\section*{Terminal charges of an undoped double-gate MOSFET by symmetric linearisation}

\subsection*{Premises and conventions}

An n-channel device has an undoped film of thickness $t$, occupying $-t/2\le x\le t/2$, between two identical gates held at the same voltage $V_G$. The source is at $y=0$ and the drain at $y=L$; the width is $W$. The premises are:
\begin{itemize}
\item The gradual-channel approximation holds, so Poisson's equation is solved in $x$ alone at each $y$.
\item Electrons are the only charge in the film and obey Boltzmann statistics, $n=n_i\exp[(\psi-V)/U_T]$, with $U_T=k_BT/e$. The quasi-Fermi potential $V$ depends on $y$ only.
\item The mobility $\mu$ is constant, and the charges are quasi-static, so the current $I$ is the same at every $y$.
\item Terminal charges follow the Ward--Dutton partition: a channel charge at $y$ counts with weight $y/L$ for the drain and $1-y/L$ for the source.
\end{itemize}
Each gate has oxide capacitance $C_{ox}$ per area, and $C=2WLC_{ox}$ is the total. The electron charge per area of the film, $Q'$, is negative. Its scaled magnitude $q=|Q'|/(2C_{ox})$ is a voltage, with values $q_S$ at the source and $q_D$ at the drain, where $q_S>q_D$. The current is counted positive from drain to source.

\subsection*{Step 1: a potential that separates drift and diffusion}

Define the mean film potential $\bar\psi$ by
\begin{equation}
e^{\bar\psi/U_T}=\frac1t\int_{-t/2}^{t/2}e^{\psi(x)/U_T}\,dx .
\end{equation}
Integrating $n$ over the film gives $2C_{ox}q=e\,n_i t\,\exp[(\bar\psi-V)/U_T]$. Taking the logarithm and differentiating along the channel yields
\begin{equation}
q\frac{dV}{dy}=q\frac{d\bar\psi}{dy}-U_T\frac{dq}{dy}.
\end{equation}
Since $I=\mu W|Q'|\,dV/dy$,
\begin{equation}
I=2\mu WC_{ox}\left(q\frac{d\bar\psi}{dy}-U_T\frac{dq}{dy}\right).
\label{eq:current}
\end{equation}
In this device $\bar\psi$ takes the role that the surface potential has in a charge-sheet model.

\subsection*{Step 2: charge as a function of the mean potential}

Poisson's equation is $\psi''=(e n_i/\varepsilon_s)\exp[(\psi-V)/U_T]$. With mid-film potential $\psi_0$ and $\psi'(0)=0$ by symmetry, its solution is
\begin{equation}
\psi=\psi_0-2U_T\ln\cos\frac{2\beta x}{t},\qquad
\beta^2=\frac{e n_i t^2}{8\varepsilon_sU_T}\,e^{(\psi_0-V)/U_T},
\end{equation}
with $0<\beta<\pi/2$. Indeed, both sides of Poisson's equation equal $(8U_T\beta^2/t^2)/\cos^2(2\beta x/t)$.

The slope at the surface is $\psi'(t/2)=4U_T\beta\tan\beta/t$. Each gate balances half the film charge, so Gauss's law gives $C_{ox}q=\varepsilon_s\psi'(t/2)$, or
\begin{equation}
q=kU_T\,\beta\tan\beta,\qquad k=\frac{4\varepsilon_s}{tC_{ox}} .
\label{eq:q}
\end{equation}
The oxide voltage is $V_G-V_{FB}-\psi_s=q$, where $\psi_s=\psi(t/2)$ and $V_{FB}$ is the flat-band voltage. The average of $1/\cos^2(2\beta x/t)$ over the film is $\tan\beta/\beta$, while its surface value is $1/\cos^2\beta$. Their ratio is $\sin 2\beta/(2\beta)$, hence
\begin{equation}
\bar\psi=V_G-V_{FB}-q+U_T\ln\frac{\sin2\beta}{2\beta}.
\label{eq:psibar}
\end{equation}

\subsection*{Step 3: linearisation at the charge midpoint}

Let $q_m=(q_S+q_D)/2$, and let $\beta_m$ solve \eqref{eq:q} for $q=q_m$. Define $\alpha_m=-dq/d\bar\psi$ at this point. Dividing the $\beta$-derivatives of \eqref{eq:psibar} and \eqref{eq:q} gives
\begin{equation}
\frac1{\alpha_m}=1+\frac{1/\beta_m-2\cot2\beta_m}{k\left(\tan\beta_m+\beta_m/\cos^2\beta_m\right)} .
\label{eq:alpha}
\end{equation}
For $0<z<\pi/2$ we have $\tan z>z$, and for $\pi/2\le z<\pi$ we have $\cot z\le0$; thus $z\cot z<1$ on $0<z<\pi$. With $z=2\beta_m$ the numerator in \eqref{eq:alpha} is positive, so $0<\alpha_m<1$.

The approximation is to replace the charge curve by its tangent at $q_m$:
\begin{equation}
q=q_m-\alpha_m u,\qquad u=\bar\psi-\bar\psi_m .
\label{eq:tangent}
\end{equation}
The end charges $q_S$ and $q_D$ are retained. They lie at $u=-D/2$ and $u=+D/2$, where
\begin{equation}
D=\frac{q_S-q_D}{\alpha_m}
\end{equation}
is the potential difference $\bar\psi_D-\bar\psi_S$ measured along the tangent.

\subsection*{Step 4: position along the channel}

Inserting \eqref{eq:tangent} in \eqref{eq:current} gives
\begin{equation}
I=2\mu WC_{ox}\,\alpha_m(H-u)\frac{du}{dy},\qquad H=\frac{q_m}{\alpha_m}+U_T .
\end{equation}
Integration from source to drain gives $IL=2\mu WC_{ox}\alpha_mHD$, because the term odd in $u$ cancels. Dividing the two relations,
\begin{equation}
\frac{dy}{L}=\left(1-\frac uH\right)\frac{du}{D}.
\label{eq:dy}
\end{equation}
At the drain, $\alpha_m(H-D/2)=q_D+\alpha_mU_T>0$, so $y$ increases with $u$ throughout. Integrating from $u=-D/2$,
\begin{equation}
\frac yL=\frac12+\frac{D}{8H}+\frac uD-\frac{u^2}{2HD}.
\label{eq:y}
\end{equation}

\subsection*{Step 5: the charge integrals}

Write $\langle f\rangle=D^{-1}\int_{-D/2}^{D/2}f\,du$. Odd powers of $u$ average to zero, $\langle u^2\rangle=D^2/12$ and $\langle u^4\rangle=D^4/80$. Both charges contain the product
\begin{equation}
q\left(1-\frac uH\right)=q_m-\left(\alpha_m+\frac{q_m}{H}\right)u+\frac{\alpha_m}{H}u^2 .
\label{eq:product}
\end{equation}
Its average is the total channel charge:
\begin{equation}
\boxed{\frac{|Q_I|}{C}=q_m+\frac{\alpha_mD^2}{12H}}
\label{eq:QI}
\end{equation}
For the drain charge, multiply \eqref{eq:product} by \eqref{eq:y} and average:
\begin{align}
\frac{|Q_D|}{C}={}&\left(\frac12+\frac D{8H}\right)\left(q_m+\frac{\alpha_mD^2}{12H}\right)
-\frac{D}{12}\left(\alpha_m+\frac{q_m}{H}\right)\nonumber\\
&-\frac1{2HD}\left(\frac{q_mD^2}{12}+\frac{\alpha_mD^4}{80H}\right).
\end{align}
The terms in $q_mD/H$ have coefficients $1/8-1/12-1/24=0$. Those in $\alpha_mD^3/H^2$ have $1/96-1/160=1/240$. What remains is
\begin{equation}
\boxed{\frac{|Q_D|}{C}=\frac12\left[q_m-\frac{\alpha_mD}{6}\left(1-\frac{D}{2H}-\frac{D^2}{20H^2}\right)\right]}
\label{eq:QD}
\end{equation}

\subsection*{Step 6: symmetry and strong saturation}

The source charge is $|Q_S|=|Q_I|-|Q_D|$, so
\begin{equation}
\frac{|Q_S|}{C}=\frac12\left[q_m+\frac{\alpha_mD}{6}\left(1+\frac{D}{2H}-\frac{D^2}{20H^2}\right)\right].
\end{equation}
This is \eqref{eq:QD} with $D\to-D$. Exchanging source and drain leaves $q_m$, $\alpha_m$ and $H$ unchanged and reverses $D$; it therefore exchanges $Q_S$ and $Q_D$ and preserves $Q_I$.

In strong saturation, $q_D\to0$ and $U_T/q_S\to0$. Then $\alpha_mD=q_S$ and $q_m=q_S/2$. Since $0<\alpha_m<1$, $\alpha_mH=q_S/2+\alpha_mU_T\to q_S/2$, and $D/H\to2$. Equations \eqref{eq:QI} and \eqref{eq:QD} become
\begin{equation}
\frac{|Q_I|}{C}\to\frac{q_S}{2}+\frac{q_S}{6}=\frac23q_S,\qquad
\frac{|Q_D|}{C}\to\frac12\left[\frac{q_S}{2}+\frac{q_S}{30}\right]=\frac4{15}q_S .
\end{equation}

\subsection*{Numerical illustration}

Take a model double-gate device at 300 K. Its assumed parameters are a film thickness of 8 nm, an oxide thickness of 1 nm at each gate, relative permittivities of 12 for the film and 4 for the oxide, and $W=L=$ 1000 nm. The bias is specified by $q_S=$ 0.5 V and $q_D=$ 0.1 V.

The parameters give $U_T=$ 25.9 mV, $k=$ 1.50 and $C=$ 70.8 fF. The midpoint charge is $q_m=$ 0.300 V, for which \eqref{eq:q} gives $\beta_m=$ 1.393. From \eqref{eq:alpha}, $\alpha_m=$ 0.9248; hence $D=$ 0.4325 V and $H=$ 0.3503 V. The terminal charges are
\begin{center}
\begin{tabular}{lcc}
 & Scaled charge (V) & Charge magnitude (fC)\\
Channel, $Q_I$ & 0.3412 & 24.17\\
Drain, $Q_D$ & 0.1398 & 9.902\\
Source, $Q_S$ & 0.2014 & 14.26
\end{tabular}
\end{center}

The same model can be evaluated without the tangent. Step 1 and \eqref{eq:psibar} give $V=\mathrm{const}-q+2U_T\ln(\cos\beta/\beta)$, so the stated bias corresponds to a drain-source voltage of 0.479 V. With $p=\beta\tan\beta$, it follows that
\begin{equation}
q\,dV=-kU_T^2\,dP,\qquad P=\frac{k p^2}{2}+2p-\beta^2 .
\end{equation}
Let $P_S$ and $P_D$ be the values of $P$ at source and drain. Constant current gives $y/L=(P_S-P)/(P_S-P_D)$, and therefore
\begin{equation}
\frac{|Q_I|}{C}=kU_T\int_{P_D}^{P_S}\frac{p\,dP}{P_S-P_D},\qquad
\frac{|Q_D|}{C}=kU_T\int_{P_D}^{P_S}\frac{p\,(P_S-P)\,dP}{(P_S-P_D)^2}.
\end{equation}
Numerical integration yields 0.3386 V and 0.1382 V. For this bias, the linearised channel and drain charges differ from these values by 0.77 percent and 1.1 percent.

The linearised channel and drain charges are compared with the results obtained without the tangent, as $q_D$ varies at fixed $q_S=$ 0.5 V and with the same device parameters. The plotted error is the relative excess of each linearised charge. It tends to zero for both charges as $q_D$ approaches $q_S$.

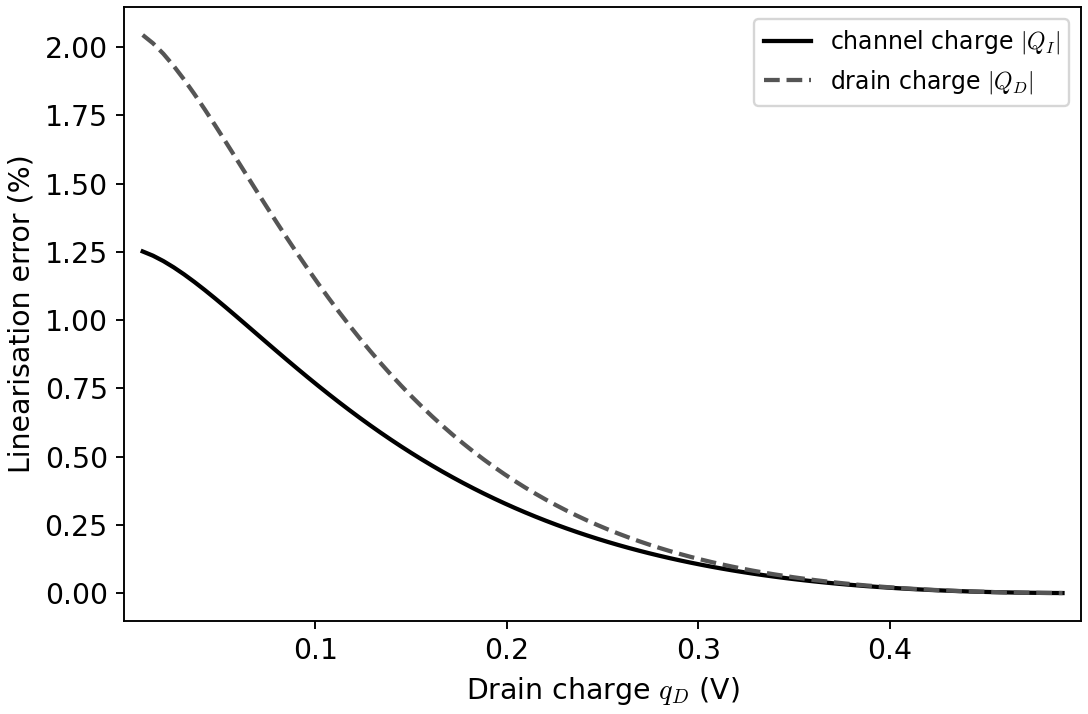

